\section*{Margin comments on the ferroelectric--dielectric superlattice}

\paragraph{At the result.} The system is a model laminate of memory-capacitor type. It has $N$ identical periods between two plates of the same metal, joined by a wire. One period holds a ferroelectric oxide layer of thickness $l_f$ and a gate-dielectric layer of thickness $l_d$. Fields and polarisations point along the normal $z$ and are counted positive towards $+z$. They are uniform inside each layer, and every ferroelectric layer carries the same polarisation $P$. This is the monodomain state. Two statements are to be derived. The first is that the coupling replaces the Landau coefficient $\alpha$ by
\begin{equation}
\alpha^*=\alpha+\kappa,\qquad
\kappa=\frac{l_d}{\epsilon_0(\epsilon_d l_f+\epsilon_b l_d)} .
\label{eq:astar}
\end{equation}
The second is that, after linearisation about the field-free polarisation $P_0$, the common displacement is
\begin{equation}
D=\frac{P_0}{1+(l_d/l_f)(\epsilon_f/\epsilon_d)} .
\label{eq:lin}
\end{equation}

\paragraph{At the symbol $\alpha$.} The free energy per volume of a field-free ferroelectric layer held at polarisation $P$ is taken as
\begin{equation}
F(P)=\tfrac12\alpha P^2+\tfrac14\beta P^4,\qquad \alpha<0,\ \beta>0 .
\label{eq:landau}
\end{equation}
The coefficients belong to one fixed temperature and one fixed set of mechanical conditions. The minimum at positive $P$ is $P_0=\sqrt{-\alpha/\beta}$. The factor $\tfrac12$ matters: if the quadratic term is written $aP^2$, then $a=\alpha/2$, and the coupling adds $\kappa/2$ to $a$.

\paragraph{At the three permittivities.} The dielectric obeys $D=\epsilon_0\epsilon_dE_d$, with constant $\epsilon_d$ containing its whole response. In the ferroelectric the response is split:
\begin{equation}
D=\epsilon_0\epsilon_bE_f+P .
\label{eq:split}
\end{equation}
Here $\epsilon_b$ is the background constant. It covers the vacuum and every polarisation except $P$. The third constant, $\epsilon_f$, covers the response of $P$ as well, for small fields about $P_0$. The curvature of $F$ at $P_0$ is $\alpha+3\beta P_0^2=-2\alpha$, so a small field shifts $P$ by $E_f/(-2\alpha)$, and
\begin{equation}
\epsilon_f=\epsilon_b+\frac{1}{\epsilon_0(-2\alpha)} .
\label{eq:epsf}
\end{equation}
Equation (\ref{eq:astar}) contains $\epsilon_b$ because $P$ is still a free variable there. Equation (\ref{eq:lin}) contains $\epsilon_f$ because $P$ has been eliminated. Putting $\epsilon_f$ into (\ref{eq:astar}) would count the response of $P$ twice.

\subsection*{First derivation: matching the fields}

\paragraph{At ``$D$ is continuous''.} The laminate holds no free charge, neither inside the layers nor at their interfaces. Gauss's law then reads $dD/dz=0$ throughout the laminate. One value of $D$ therefore serves all $2N$ layers.

\paragraph{At ``zero total voltage''.} The plates are ideal conductors at equal potential, and the whole potential drop lies in the laminate. Since $D$ and $P$ repeat from period to period, so do the fields. The condition $N(l_fE_f+l_dE_d)=0$ gives
\begin{equation}
E_d=-\frac{l_f}{l_d}E_f .
\label{eq:volt}
\end{equation}
The two fields have opposite signs. A positive $D$ needs a positive $E_d$, so the field in the ferroelectric opposes its polarisation.

\paragraph{At the missing algebra.} Equate the displacement of the two layers and insert (\ref{eq:volt}):
\begin{equation}
\epsilon_0\epsilon_bE_f+P=-\epsilon_0\epsilon_d\frac{l_f}{l_d}E_f .
\end{equation}
Collecting $E_f$ and multiplying by $l_d$ gives
\begin{equation}
E_f=-\frac{l_d\,P}{\epsilon_0(\epsilon_dl_f+\epsilon_bl_d)}=-\kappa P .
\label{eq:ef}
\end{equation}
The displacement follows from $D=\epsilon_0\epsilon_dE_d$ with (\ref{eq:volt}):
\begin{equation}
D=\frac{P}{1+(l_d/l_f)(\epsilon_b/\epsilon_d)} .
\label{eq:dp}
\end{equation}

\paragraph{At the step from field to coefficient.} In equilibrium the field in the ferroelectric is the derivative of $F$:
\begin{equation}
E_f=\alpha P+\beta P^3 .
\label{eq:state}
\end{equation}
Set this equal to $-\kappa P$ and bring everything to one side:
\begin{equation}
(\alpha+\kappa)P+\beta P^3=0 .
\end{equation}
This is the equation of a field-free ferroelectric whose quadratic coefficient is $\alpha^*=\alpha+\kappa$, which proves (\ref{eq:astar}). Besides $P=0$ it has, for $\alpha^*<0$, the two roots $P=\pm P_*$ with
\begin{equation}
P_*=\sqrt{-\alpha^*/\beta} .
\label{eq:pstar}
\end{equation}
Field matching lists these states but does not rank them.

\paragraph{At ``in linearised form''.} Replace the state law by its tangent at $P_0$. By the definition of $\epsilon_f$ this gives
\begin{equation}
D=P_0+\epsilon_0\epsilon_fE_f .
\label{eq:tangent}
\end{equation}
The dielectric has $E_d=D/(\epsilon_0\epsilon_d)$, so (\ref{eq:volt}) gives $E_f=-(l_d/l_f)D/(\epsilon_0\epsilon_d)$. Insert this:
\begin{equation}
D=P_0-\frac{l_d}{l_f}\frac{\epsilon_f}{\epsilon_d}D .
\end{equation}
Solving for $D$ yields (\ref{eq:lin}).

\subsection*{Second derivation: minimising the free energy}

\paragraph{At the choice of variables.} Let $\sigma$ be the free charge per area on the plate at the lower end of $z$. The metal holds no field, so Gauss's law gives $D=\sigma$. Charge moves through the wire between equal potentials and receives no work. At fixed temperature the equilibrium state therefore minimises the free energy of the laminate itself, with $P$ and $D$ both free. Neither the balance of voltages nor the state law (\ref{eq:state}) is put in.

\paragraph{At the energy of one period.} Hold $P$ fixed. At $D=P$ the ferroelectric layer has no field, and its free energy density is $F(P)$. Changing the displacement from $P$ to $D$ at held $P$ adds the work
\begin{equation}
\int_P^D\frac{D'-P}{\epsilon_0\epsilon_b}\,dD'=\frac{(D-P)^2}{2\epsilon_0\epsilon_b} .
\end{equation}
The dielectric stores $D^2/(2\epsilon_0\epsilon_d)$ in the same way. The free energy per area of one period is
\begin{equation}
W(P,D)=l_f\left[F(P)+\frac{(D-P)^2}{2\epsilon_0\epsilon_b}\right]+l_d\frac{D^2}{2\epsilon_0\epsilon_d} .
\label{eq:w}
\end{equation}

\paragraph{At the elimination.} One identity does all the work. For $a,b>0$, completing the square gives
\begin{equation}
\frac a2(x-p)^2+\frac b2(x-q)^2=\frac{a+b}{2}\left(x-\frac{ap+bq}{a+b}\right)^2+\frac{ab}{a+b}\,\frac{(p-q)^2}{2} .
\label{eq:square}
\end{equation}
The minimum over $x$ lies where the first bracket on the right vanishes, and the last term is what remains.

Apply this to (\ref{eq:w}) with $x=D$, $p=P$, $q=0$, $a=l_f/(\epsilon_0\epsilon_b)$ and $b=l_d/(\epsilon_0\epsilon_d)$. The minimum lies at $D=P/(1+b/a)$, where $b/a=(l_d/l_f)(\epsilon_b/\epsilon_d)$. The remaining coefficient is
\begin{equation}
\frac{ab}{a+b}=\frac{l_fl_d}{\epsilon_0(\epsilon_dl_f+\epsilon_bl_d)}=l_f\kappa .
\end{equation}
Per volume of ferroelectric, the energy left as a function of $P$ is
\begin{equation}
\frac{1}{l_f}\min_DW=\tfrac12(\alpha+\kappa)P^2+\tfrac14\beta P^4 .
\label{eq:feff}
\end{equation}
The quadratic coefficient is again $\alpha^*$, and (\ref{eq:astar}) is proved without the state law (\ref{eq:state}).

\paragraph{At the choice among the roots.} For $\alpha^*<0$ write $\alpha^*=-\beta P_*^2$. The right side of (\ref{eq:feff}) becomes $\tfrac14\beta(P^2-P_*^2)^2-\tfrac14\beta P_*^4$. Its minima are $P=\pm P_*$, and $P=0$ is a local maximum. For $\alpha^*\ge0$ both terms of (\ref{eq:feff}) are non-negative, and the minimum is $P=0$.

\paragraph{At the linearised form, by energy.} Expand $F$ to second order about $P_0$. The first-order term vanishes because $P_0$ is a minimum:
\begin{equation}
F(P)\to F(P_0)+\tfrac12(-2\alpha)(P-P_0)^2 .
\label{eq:fquad}
\end{equation}
First eliminate $P$. Use (\ref{eq:square}) with $x=P$, $p=P_0$, $q=D$, $a=-2\alpha$ and $b=1/(\epsilon_0\epsilon_b)$. The reciprocal of $ab/(a+b)$ is $1/a+1/b=1/(-2\alpha)+\epsilon_0\epsilon_b=\epsilon_0\epsilon_f$. Apart from a constant, the energy of one period is now
\begin{equation}
l_f\frac{(D-P_0)^2}{2\epsilon_0\epsilon_f}+l_d\frac{D^2}{2\epsilon_0\epsilon_d} .
\label{eq:wlin}
\end{equation}
Then use (\ref{eq:square}) once more, with $x=D$, $p=P_0$, $q=0$, $a=l_f/(\epsilon_0\epsilon_f)$ and $b=l_d/(\epsilon_0\epsilon_d)$. The minimum $D=P_0/(1+b/a)$ is (\ref{eq:lin}). In this form the result is a compromise between two parabolas: the ferroelectric pulls $D$ towards $P_0$, the dielectric pulls it towards zero, and each pulls with its thickness divided by its permittivity.

\subsection*{What each route assumes}

\paragraph{Shared premises.} Both routes take uniform layers, one common $P$ in all ferroelectric layers, no free charge in the laminate, ideal plates at equal potential, constant $\epsilon_b$ and $\epsilon_d$, and the polynomial (\ref{eq:landau}). Neither contains an energy of polarisation gradients, domain walls or interfaces.

\paragraph{Field matching.} This route takes the voltage balance and the equilibrium state law (\ref{eq:state}) as inputs. It needs no energy for states away from equilibrium. In return it yields the stationary states without their stability.

\paragraph{Energy minimisation.} This route takes $F(P)$ as a free energy also for values of $P$ that are not in equilibrium. It needs a fixed temperature, charge delivered without work, and positive $\epsilon_b$ and $\epsilon_d$. The voltage balance comes out as a result, since
\begin{equation}
\frac{\partial W}{\partial D}=l_f\frac{D-P}{\epsilon_0\epsilon_b}+l_d\frac{D}{\epsilon_0\epsilon_d}=l_fE_f+l_dE_d
\end{equation}
vanishes at the minimum. The route also selects the stable state, with stability tested against uniform changes of $P$ and $D$.

\paragraph{The linearised form.} In either route, (\ref{eq:lin}) needs one premise more: the tangent (\ref{eq:tangent}), or equally the parabola (\ref{eq:fquad}), replaces the full law.

\subsection*{Comments on using the two forms}

\paragraph{At ``common displacement''.} The total polarisation of a layer is $D-\epsilon_0E$, with that layer's own field. Its average over the thickness of a period is $D$ minus $\epsilon_0$ times the average field, and the average field is zero. Hence $D$ equals the mean polarisation of the laminate. It differs from $P$, as (\ref{eq:dp}) shows.

\paragraph{At the agreement of the two forms.} Insert (\ref{eq:pstar}) into (\ref{eq:dp}) and expand to first order in $r=l_d/l_f$. The root contributes $-r/[2\epsilon_0\epsilon_d(-\alpha)]$ and the denominator contributes $-r\epsilon_b/\epsilon_d$. By (\ref{eq:epsf}) their sum is $-r\epsilon_f/\epsilon_d$, so
\begin{equation}
D=P_0\left(1-r\frac{\epsilon_f}{\epsilon_d}\right)+O(r^2) .
\end{equation}
Equation (\ref{eq:lin}) has the same first-order term.

\paragraph{At the sign of the difference.} For $P>0$ the function $\alpha P+\beta P^3$ is convex, so away from $P_0$ it lies above its tangent $-2\alpha(P-P_0)$. At $P_*$ the function equals $-\kappa P_*$, hence $-\kappa P_*>-2\alpha(P_*-P_0)$. The linearised polarisation $P_1$ satisfies the same relation with an equals sign. Therefore $P_*<P_1$. Both values turn into $D$ through (\ref{eq:dp}), so the linearised form gives the larger displacement for every $l_d>0$ at which $\alpha^*<0$.

\paragraph{At the disappearance of the polar state.} Equation (\ref{eq:lin}) gives a positive $D$ for every finite $l_d$. The full law does not. Setting $\kappa=-\alpha$ and using (\ref{eq:epsf}) gives the critical thickness
\begin{equation}
l_c=\frac{\epsilon_d\,l_f}{2\epsilon_f-3\epsilon_b},\qquad 2\epsilon_f>3\epsilon_b .
\label{eq:lc}
\end{equation}
For $l_d\ge l_c$ the monodomain minimum is $P=0$. If $2\epsilon_f\le3\epsilon_b$, then $-\alpha\ge1/(\epsilon_0\epsilon_b)>\kappa$, and no finite $l_d$ removes the polar state.

\paragraph{At the numbers.} The model laminate has these assumed parameters: $P_0=$ 0.2 C/m$^2$, $\epsilon_f=$ 60, $\epsilon_b=$ 10 and $\epsilon_d=$ 25. The ferroelectric layers are 10 nm thick. Equation (\ref{eq:lc}) gives $l_c=$ 2.78 nm. The table lists $D$ in C/m$^2$.

\begin{center}
\begin{tabular}{ccc}
$l_d$ (nm) & full law, (\ref{eq:pstar}) with (\ref{eq:dp}) & linearised, (\ref{eq:lin})\\ \hline
0.5 & 0.176 & 0.179\\
1 & 0.151 & 0.161\\
2 & 0.0943 & 0.135\\
3 & 0 & 0.116
\end{tabular}
\end{center}

The last row lies beyond $l_c$, where the two forms differ in kind: one state is polar and the other is not.

Replacing the state law by its tangent at $P_0$ is the step illustrated here: the common displacement $D$ from the full law and from the linearised form is plotted against $l_d$, with $l_f=$ 10 nm, $P_0=$ 0.2 C/m$^2$, $\epsilon_f=$ 60, $\epsilon_b=$ 10 and $\epsilon_d=$ 25 held fixed. The two curves leave $P_0$ with the same slope and then separate. The full law drops ever more steeply to zero at $l_c$ and stays there, while the linearised form passes $l_c$ smoothly and remains positive.

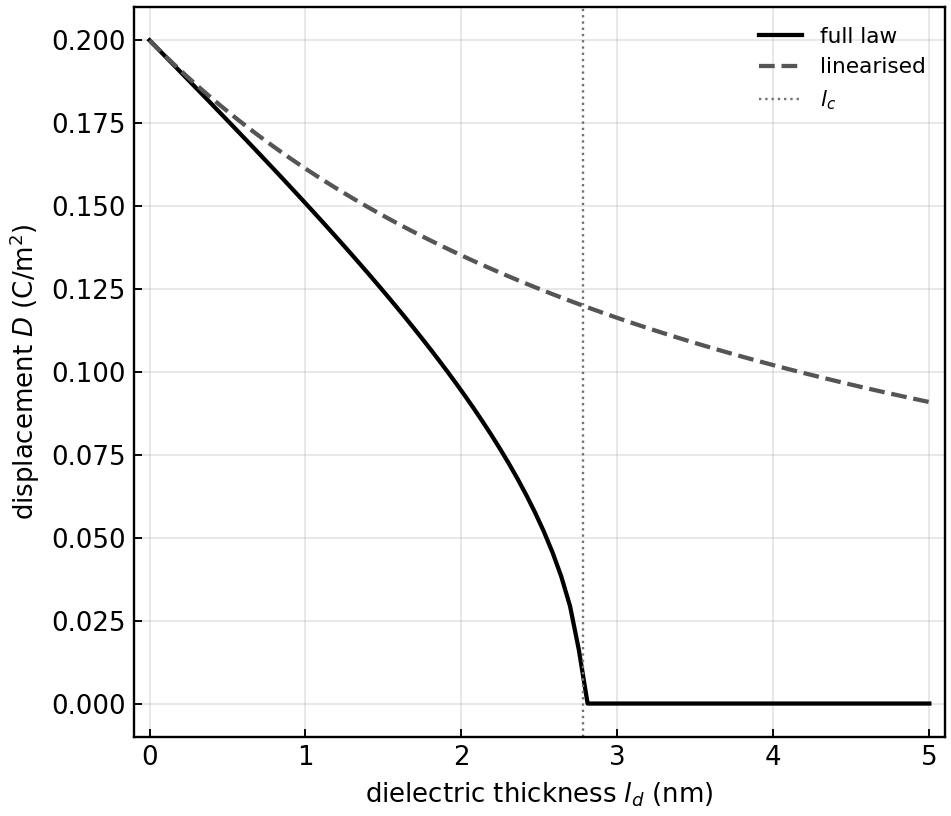

\paragraph{At the stability of the thinned polar state.} At $P_*$ the ferroelectric's own curvature is
\begin{equation}
\alpha+3\beta P_*^2=\alpha-3\alpha^*=-2\alpha-3\kappa .
\end{equation}
It is negative once $\kappa>-\tfrac23\alpha$, which holds in the model at $l_d=$ 2 nm. The curvature of (\ref{eq:feff}) at the same point is $\alpha^*+3\beta P_*^2=-2\alpha^*$, which is positive. The electrostatic energy of the period thus stabilises, against uniform changes, a polarisation at which the ferroelectric energy alone curves downwards.